Student: You claim that an octahedral void in a crystal with excess vacancies has a critical edge 2√6 g/F and a nucleation barrier 16√3 g³/F². Before I accept either coefficient, what is the system, and what is held fixed?

Lecturer: Take a model crystal of the silicon type: a diamond lattice at uniform temperature T and zero stress, with volume W per atom. Vacancies are dissolved in it at a site fraction c ≪ 1. Let c_eq be the fraction in equilibrium with a flat surface, and define the supersaturation S = c/c_eq, with S > 1. The crystal is a reservoir, so forming one void leaves T and S unchanged. With k the Boltzmann constant, define

μ = kT ln S,   F = μ/W.   (1)

The void is an empty regular octahedron of edge a, bounded by eight {111} faces of free energy g per area. Its cost ΔG is counted from the same supersaturated crystal without the void. The barrier ΔG* is the largest cost met as the octahedron is enlarged, and the critical edge a* is the edge at which that happens.

Student: Suppose the faces carry adsorbed oxygen. That oxygen comes out of the crystal, so you owe me a term for removing it.

Lecturer: That term goes into the definition of g. The dissolved oxygen is a second reservoir, of fixed chemical potential, and the faces are in equilibrium with it. Then g is the excess free energy of a unit area of covered face, minus the oxygen chemical potential times the number of oxygen atoms adsorbed on that area. Write

g = (1 − η)g₀,   (2)

where g₀ belongs to the bare face, and assume a lowering of η = 20 percent. Both derivations are written for a general g > 0, so we can insert (2) at the end.

First derivation: continuum thermodynamics

Student: Start with F. You have defined it, but you have not shown that it is the free energy gained per volume of void.

Lecturer: Put n vacancies on L sites, each with formation free energy f. Counting their arrangements gives the free energy of the solution,

G(n) = nf − kT ln[L!/(n!(L − n)!)].

The last vacancy added raises this by

G(n) − G(n − 1) = f + kT ln[n/(L − n + 1)],

which becomes f + kT ln c in the dilute limit. A flat surface can create or absorb a vacancy without changing its area, so in equilibrium with it this increment vanishes, and f = −kT ln c_eq. The chemical potential of a vacancy is therefore kT ln(c/c_eq) = μ. A void of volume V takes V/W vacancies out of solution and lowers the free energy by μV/W = FV.

Student: That presumes I know where the void ends. A face is a layer of atoms, and I could draw its plane in several places.

Lecturer: We fix the planes by a convention: the enclosed volume equals W times the number of vacancies absorbed. The physical premise is that the rest of the cost is g times the area A of those planes, with g independent of size and with no separate term for edges or corners. Then

ΔG = gA − FV.   (3)

Put the six corners on the cube axes, at a distance a/√2 from the centre. The void is the region |x| + |y| + |z| ≤ a/√2, whose face normals are the eight ⟨111⟩ directions. Each face is an equilateral triangle of area √3 a²/4. The body consists of two pyramids with base a² and height a/√2. Hence

A = 2√3 a²,   V = 2 × (1/3) × a² × a/√2 = (√2/3)a³,

and the cost is

ΔG(a) = 2√3 g a² − (√2/3)F a³.   (4)

Its derivative is 4√3 g a − √2 F a². Apart from a = 0, this vanishes at

a* = 4√3 g/(√2 F) = 2√6 g/F.   (5)

Student: A stationary point could be a stable size. Why is this one a barrier?

Lecturer: The second derivative is 4√3 g − 2√2 F a. At a* it equals 4√3 g − 8√3 g = −4√3 g, which is negative. A smaller void lowers the free energy by shrinking, and a larger one lowers it by growing. For the height, use a*² = 24 g²/F² and a*³ = 48√6 g³/F³. The surface term is 48√3 g³/F² and the volume term is 32√3 g³/F², so

ΔG* = 48√3 g³/F² − 32√3 g³/F² = 16√3 g³/F².   (6)

The volume term is twice the barrier. It also equals μ times the number n* of vacancies in the critical void, so n* = 2ΔG*/μ.

Second derivation: counting sites and bonds

Student: I distrust (3) for a hole made of discrete sites. Can you reach the result without the area and volume of an octahedron, and without differentiating with respect to a size that changes in steps?

Lecturer: Yes, by finding the least probable void in a lattice model. Let each atom be bonded to its four nearest neighbours, and let each bond lower the free energy by 2ε₀, whatever its surroundings. Remove N atoms from a region and rebuild them into bulk crystal. Let J be the number of bonds between two removed atoms, and B the number between a removed atom and one that stays. Counting the bond ends on the removed atoms gives

4N = 2J + B.   (7)

The removal breaks J + B bonds. The rebuilding restores two bonds per atom, which by (7) is J + B/2. The net loss is B/2 bonds, so the cost is ε₀ for each of the B dangling bonds on the wall.

Student: There is no oxygen in that count.

Lecturer: Let each dangling bond be either bare or occupied by one oxygen atom, independently of the others. The occupied state has a statistical weight q relative to the bare state, with q fixed by the oxygen reservoir. Summing over both states of every dangling bond gives the factor [(1 + q) exp(−ε₀/kT)]ᴮ. We write this as exp(−Bε/kT), with

ε = ε₀ − kT ln(1 + q).   (8)

The occupied fraction of the dangling bonds is θ = q/(1 + q).

In the grand canonical ensemble the vacancy reservoir supplies a further factor λ for each empty site. For dilute clusters that do not interact, the probability of finding a given cluster at a given position is then its weight

w = λᴺ exp(−Bε/kT).

Student: And now you borrow λ from the first derivation.

Lecturer: We can read it off the weights. Removing a complete layer from a flat surface leaves the number of dangling bonds unchanged and multiplies the weight by λ for each site emptied. The surface favours neither advance nor retreat when λ = 1, so that value describes equilibrium with a flat surface. The probability of a single vacancy is proportional to λ. At fixed oxygen chemical potential, therefore, λ = c/c_eq = S. Defining the cost of a cluster as −kT ln w gives

−kT ln w = Bε − Nμ.   (9)

Student: Then you need N and B for an octahedron on the diamond lattice, and you may not use its volume.

Lecturer: We build it layer by layer. Let d be the edge of the cubic cell, which holds eight atoms, so that W = d³/8. Along a cube axis the lattice is a stack of square nets a distance d/4 apart. Each net has spacing b = d/√2, with its rows along two perpendicular ⟨110⟩ directions. A site has two neighbours in the layer below, displaced by ±b/2 along one row direction, and two in the layer above, displaced by ±b/2 along the other. The direction alternates from one gap between layers to the next.

Take one site, then its two lower neighbours, then all of theirs, and continue. The layers are rectangles of

1 × 1, 1 × 2, 2 × 2, 2 × 3, …, m × m

sites. Below the m × m layer, take those sites whose two upper neighbours have both been taken. The rectangles now lose one row at a time, through m × (m − 1) and (m − 1) × (m − 1), down to 1 × 1.

Student: That is a double pyramid. Why are its faces {111}?

Lecturer: In the upper half, descending two layers means a depth d/2, and each side moves outward by b/2. The side that faces the horizontal direction (1, 1, 0) thus contains the vector (d/4)(1, 1, −2), as well as the row direction (1, −1, 0). Both are perpendicular to (1, 1, 1). The other seven sides follow in the same way. The middle layer has m sites along each side, and we allot a length b to each, so in this route the edge is defined as a = mb.

Adding the middle layer and the two halves, with j running from 1 to m − 1, gives

N = m² + 2Σ[j² + j(j + 1)] = m(4m² − 1)/3.   (10)

Each site above the middle layer sends both its lower bonds into the cluster, and each site below it sends both its upper bonds into the cluster. This counts every internal bond once, so J = 2(N − m²). Then (7) gives

B = 4N − 4(N − m²) = 4m².   (11)

For m = 1 we recover a single vacancy with four dangling bonds. Inserting (10) and (11) into (9), the cost of the complete octahedron of order m is

ΔGₘ = 4εm² − μm(4m² − 1)/3.   (12)

Student: Now find its maximum without a derivative.

Lecturer: Compare neighbours. From m to m + 1, B rises by 4(2m + 1) and N rises by (2m + 1)². Therefore

ΔGₘ₊₁ − ΔGₘ = (2m + 1)[4ε − (2m + 1)μ] = 2μ(2m + 1)(M − m − 1/2),

where M = 2ε/μ. We take M > 1. The cost rises from m to m + 1 when m + 1/2 < M, and falls when m + 1/2 > M. The least probable octahedron thus has the order m* equal to the integer nearest M, with two orders tied if M is half an odd integer.

Write m* = M + δ, with |δ| ≤ 1/2, and put ε = μM/2 in (12). The terms in M²δ cancel, and the largest cost is

ΔG*(lattice) = μ[(2/3)M³ + M(1 − 6δ²)/3 + δ(1 − 4δ²)/3] = (2/3)μM³(1 + r),   (13)

where

r = (1 − 6δ²)/(2M²) + δ(1 − 4δ²)/(2M³).   (14)

Since δ is bounded, r tends to zero and m*/M tends to one as M grows. In that limit the critical edge is Mb and the barrier is (2/3)μM³ = 16ε³/(3μ²).

Student: I see neither √6 nor √3, and g has disappeared.

Lecturer: We get g from an infinite flat face. Cut the lattice through the bonds that are parallel to [111]. The exposed atoms form a triangular net of spacing b, with one dangling bond each. The area per atom is √3 b²/2 = √3 d²/4, so

ε = √3 g d²/4,   μ = FW = F d³/8.   (15)

These give M = 2ε/μ = 4√3 g/(Fd), and hence

Mb = [4√3 g/(Fd)] × d/√2 = 2√6 g/F.

They also give ε³ = 3√3 g³d⁶/64 and μ² = F²d⁶/64, so

16ε³/(3μ²) = (16/3) × 3√3 g³/F² = 16√3 g³/F².

The cell edge has cancelled, and we have recovered (5) and (6).

The effect of the oxygen

Student: If the face energy falls by 20 percent, why should the barrier fall by more than that?

Lecturer: Because the critical void shrinks too. At fixed T and S, equations (2) and (5) multiply the edge by 1 − η = 0.80. The area carries two such factors and the energy per area a third, so the barrier (6) is multiplied by (1 − η)³ = 0.512. The number n* = 2ΔG*/μ falls by the same factor.

For an example, take T = 1400 K and S = 30, and assume the round model values d = 0.54 nm and g₀ = 1.0 J/m². Then μ = 0.410 eV and F = 3.34 × 10⁹ J/m³. The first route gives:

Bare faces: a* = 1.47 nm, ΔG* = 15.5 eV = 129 kT.
Covered faces: a* = 1.17 nm, ΔG* = 7.94 eV = 65.8 kT.

In the second route, (15) gives ε₀ = 0.788 eV for bare faces and ε = 0.630 eV for covered ones. By (8), that lowering requires the coverage θ = 1 − exp(−ηε₀/kT) = 0.73. The least probable octahedra are:

Bare faces: M = 3.84, m* = 4, N = 84, barrier 16.0 eV.
Covered faces: M = 3.07, m* = 3, N = 35, barrier 8.34 eV.

In this model the oxygen thus raises the probability of the least probable octahedron by a factor of 3.0 × 10²⁷.

Student: Could I trade the oxygen against supersaturation?

Lecturer: At fixed T, equation (6) varies as g³/(ln S)². Covered faces at a supersaturation S′ therefore have the same barrier as bare faces at S when

ln S′ = (1 − η)^(3/2) ln S.

For our model, S′ = 11.4 with oxygen gives the barrier that needs S = 30 without it.

What each route assumes

Student: Your two sets of barriers are not equal. Which premises do the routes share, and where do they part?

Lecturer: Both assume a uniform temperature, dilute vacancies at fixed S > 1, and an empty void in a crystal without elastic energy. Both assume that the oxygen on the walls is in equilibrium with a reservoir at every void size. Both prescribe the regular octahedron as the shape.

The first route adds that the edge is a continuous variable and that the whole wall cost is gA, with the g of a flat face. It needs no model of bonding or adsorption, because g and W are its inputs. Under those premises, (5) and (6) hold with no further limit taken.

The second route keeps the size discrete and derives the wall cost. For that it assumes additive nearest-neighbour bonds on a rigid diamond lattice, one independent oxygen site per dangling bond, and clusters that do not interact. Its result is (13), which reduces to (6) for M ≫ 1, that is, for kT ln S ≪ 2ε.

Student: Then show me where the difference r comes from.

Lecturer: With a = mb, equations (11) and (15) give Bε = 2√3 g a², which is the surface term of (4). Equation (10) gives NW = (√2/3)a³ − mW/3, so the lattice void holds m/3 fewer vacancies than the continuum octahedron of that edge. Hence

ΔGₘ = ΔG(mb) + mμ/3.

This extra term and the restriction of m to integers together produce r. In the example, r is 3.0 percent for bare faces and 5.0 percent for covered ones. The barrier enters the probability through an exponent, so for covered faces the lattice weight is smaller than exp(−ΔG*/kT) from (6) by a factor of 27.

The peak of the continuum cost (4), plotted against the edge a, drops from 15.5 eV to 7.94 eV and moves to a smaller edge when oxygen lowers g by 20 percent, with T = 1400 K and S = 30 held fixed. The points are the lattice costs (12) at a = mb for m = 1 to 5. Each lies only mμ/3 above its curve, so the two routes differ by much less than the bare and covered barriers do.

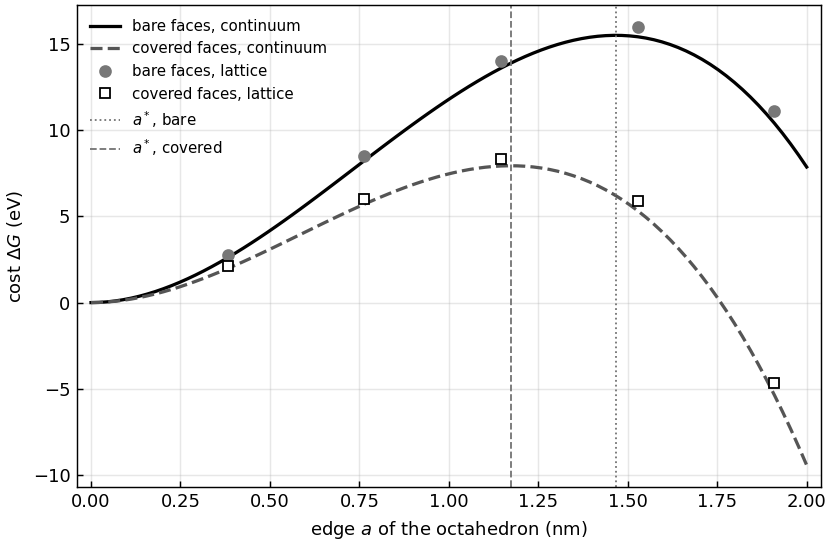

Student: One objection remains. A void that absorbs vacancies one at a time passes through shapes that are not complete octahedra.

Lecturer: It does, and (9) lets us price one of them. An atom in a face has one dangling bond and three intact bonds. Removing it replaces one dangling bond by three and adds one vacancy, so the cost changes by 2ε − μ = (M − 1)μ. This is positive for M > 1, and it equals 0.85 eV for our covered faces. The critical octahedron with one extra vacancy therefore lies above (13), which shows that the prescribed shape is a real premise of both routes. The barrier 16√3 g³/F², reached at the edge 2√6 g/F, is the maximum of the cost over regular octahedra: directly in the continuum, and in the limit of large M on the lattice.